\section*{Precursor utilisation and growth uniformity in a two-layer channel}

\subsection*{Premises and the general statement}

I consider Si$_2$H$_6$ in a carrier gas flowing through a channel of height $H$. The floor is a static susceptor occupying $0\le x\le L$, the ceiling is inert, and nothing varies across the width. The flow is steady and isothermal. I take the dilute limit, in which the surface reaction $\mathrm{Si_2H_6\to 2\,Si+3\,H_2}$ leaves the gas speed $U$ unchanged. I take $U$ uniform over the height and omit gas-phase reactions and diffusion along $x$.

Let $\bar c(x)$ be the height-averaged number density of Si$_2$H$_6$, with $\bar c(0)=c_0$, and $J(x)$ the flux of molecules consumed at the floor. A film with $n$ atoms per unit volume grows at the rate $G=2J/n$. I define the effective rate coefficient $k(x)=J/\bar c$ and the utilisation $\eta=1-\bar c(L)/c_0$, the fraction of precursor consumed. These definitions give
\begin{equation}
\frac{G(L)}{G(0)}=\frac{k(L)}{k(0)}\,(1-\eta). \label{eq:ratio}
\end{equation}
The balance over a slice of the channel is $UH\,d\bar c/dx=-k\bar c$. For constant $k$ it integrates to the general statement
\begin{equation}
G(x)=G(0)\exp\!\left(-\frac{kx}{UH}\right),\qquad \frac{G(L)}{G(0)}=1-\eta. \label{eq:general}
\end{equation}

\subsection*{Two layers}

Two layers are the fewest that let the cross-stream profile change shape, so I use two to find when $k$ is constant. Each has thickness $H/2$, with density $c_1$ at the centre of the lower layer and $c_2$ at the centre of the upper. With diffusivity $D$, the downward flux between them is $h(c_2-c_1)$, where $h=2D/H$.

I assume a first-order surface reaction, $J=k_sc_w$, with $c_w$ the density at the floor. Equating this to the diffusive flux $4D(c_1-c_w)/H$ across the remaining distance $H/4$ gives
\begin{equation}
J=\kappa c_1,\qquad \frac1\kappa=\frac1{k_s}+\frac{H}{4D}.
\end{equation}
Each layer carries a volume flow $UH/2$ per unit width. With $\xi=x/(UH)$, the two balances are
\begin{equation}
\frac{d}{d\xi}\begin{pmatrix}c_1\\c_2\end{pmatrix}
=-2\begin{pmatrix}\kappa+h&-h\\-h&h\end{pmatrix}\begin{pmatrix}c_1\\c_2\end{pmatrix}.
\end{equation}
Their average is $d\bar c/d\xi=-J$, with $\bar c=(c_1+c_2)/2$. Modes proportional to $e^{-\lambda\xi}$ require $\lambda^2-2(\kappa+2h)\lambda+4\kappa h=0$, whose roots are
\begin{equation}
k_\pm=\kappa+2h\pm s,\qquad s=\sqrt{\kappa^2+4h^2}.
\end{equation}

\subsection*{The slow mode and the trade-off}

The slow mode has the profile $c_1:c_2=(s-\kappa):2h$. Gas entering with this profile keeps it, so that at every $x$
\begin{equation}
k=\frac{2\kappa(s-\kappa)}{s-\kappa+2h}=k_-.
\end{equation}
This single mode reproduces Eq.~\eqref{eq:general} with $k=k_-$ and $G(0)=2k_-c_0/n$. In terms of the Damk\"ohler number $\mathrm{Da}=k_-L/(UH)$, the utilisation is $\eta=1-e^{-\mathrm{Da}}$ and the growth rate averaged over the susceptor is $\langle G\rangle=G(0)\,\eta/\mathrm{Da}$. Hence
\begin{equation}
\frac{G(0)-G(L)}{G(0)}=\eta,\qquad \frac{G(0)-G(L)}{\langle G\rangle}=-\ln(1-\eta).
\end{equation}
The utilisation thus fixes both measures of non-uniformity, whichever values of $k_-$, $L$, $U$ and $H$ produce it. If I allow the growth rate to drop by at most a fraction $\delta$ of its inlet value, I need
\begin{equation}
\eta\le\delta,\qquad U\ge U_{\min}=\frac{k_-L}{-H\ln(1-\delta)}. \label{eq:limit}
\end{equation}

\subsection*{A uniform inlet}

To test the premise of constant $k$, I feed the channel with $c_1=c_2=c_0$. Both modes are now present:
\begin{equation}
\frac{\bar c}{c_0}=Ae^{-k_-\xi}+(1-A)e^{-k_+\xi},\qquad A=\frac12+\frac hs,
\end{equation}
where $A$ follows from $J(0)=\kappa c_0$. Since $s>2h$, I have $0<A<1$. Differentiating $k=-d\ln\bar c/d\xi$ gives
\begin{equation}
\frac{dk}{d\xi}=-A(1-A)(k_+-k_-)^2\,e^{-(k_++k_-)\xi}\left(\frac{c_0}{\bar c}\right)^2<0.
\end{equation}
So $k$ falls monotonically from $\kappa$ towards $k_-$, and Eq.~\eqref{eq:ratio} yields
\begin{equation}
\frac{k_-}{\kappa}(1-\eta)<\frac{G(L)}{G(0)}<1-\eta. \label{eq:bounds}
\end{equation}
The fractional drop now exceeds $\eta$, so $\eta\le\delta$ remains a necessary condition.

\subsection*{Numbers}

I take a temperature of 600~$^\circ$C, $H=$ 2~cm, $L=$ 20~cm and an inlet Si$_2$H$_6$ partial pressure of 1~Pa. The ideal-gas law gives $c_0=$ 8.30 × 10¹³~cm$^{-3}$. I assume $k_s=$ 2~cm/s, $D=$ 20~cm$^2$/s and $n=$ 5 × 10²²~cm$^{-3}$, so the results belong to this model. They give $\kappa=$ 1.905~cm/s, $k_-=$ 1.859~cm/s, $k_+=$ 81.95~cm/s and $A=$ 0.99943.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{slow mode} & \multicolumn{2}{c}{uniform inlet}\\
$U$ (cm/s) & $\eta$ & $G(L)/G(0)$ & $\eta$ & $G(L)/G(0)$\\
\hline
10 & 0.8442 & 0.1558 & 0.8443 & 0.1520\\
20 & 0.6053 & 0.3947 & 0.6056 & 0.3851\\
80 & 0.2074 & 0.7926 & 0.2078 & 0.7733\\
\hline
\end{tabular}
\end{center}

The slow-mode entries in each row add to one, as Eq.~\eqref{eq:general} requires. For the uniform inlet, the growth ratio in all three rows is $1-\eta$ multiplied by 0.976, the factor $k_-/\kappa$ in the lower bound of Eq.~\eqref{eq:bounds}.

At the low carrier speed of 20~cm/s, the slow mode consumes 60.5\% of the disilane, and the growth rate falls from 0.0617~nm/s at the inlet to 0.0243~nm/s at the outlet. For $\delta=$ 0.05, Eq.~\eqref{eq:limit} demands at least 363~cm/s. Going to that speed at fixed $c_0$ multiplies the disilane feed by 18.1 and the mean growth rate by 1.50, and 95\% of the precursor then leaves the channel unused.

The carrier speed $U$ is varied in the figure, which shows $\eta$ and $G(L)/G(0)$ at fixed $H=$ 2~cm, $L=$ 20~cm, $k_s=$ 2~cm/s and $D=$ 20~cm$^2$/s. The two slow-mode curves add to one, so every gain in uniformity costs the same amount of utilisation, and the growth ratio reaches $1-\delta=$ 0.95 at $U_{\min}$. With a uniform inlet the ratio lies slightly lower and needs a still higher speed to meet the same tolerance.

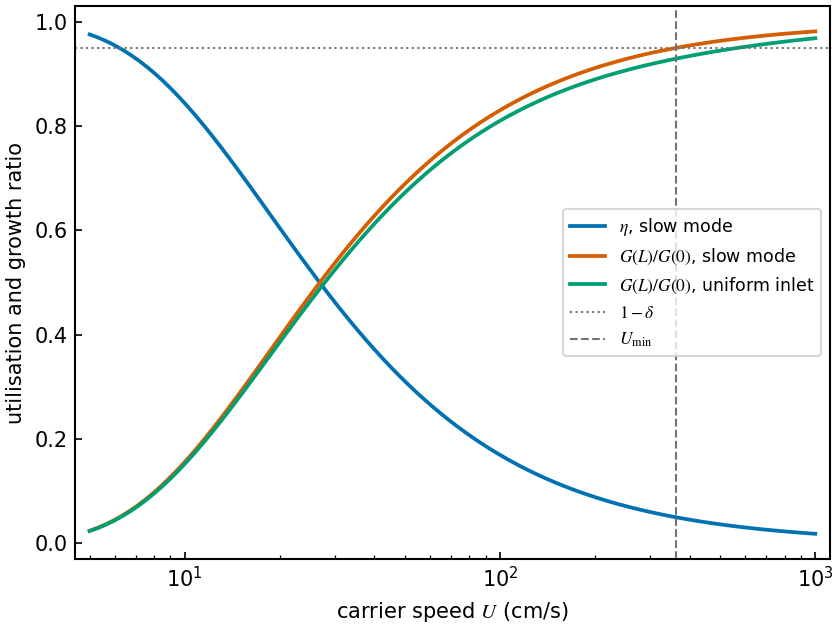

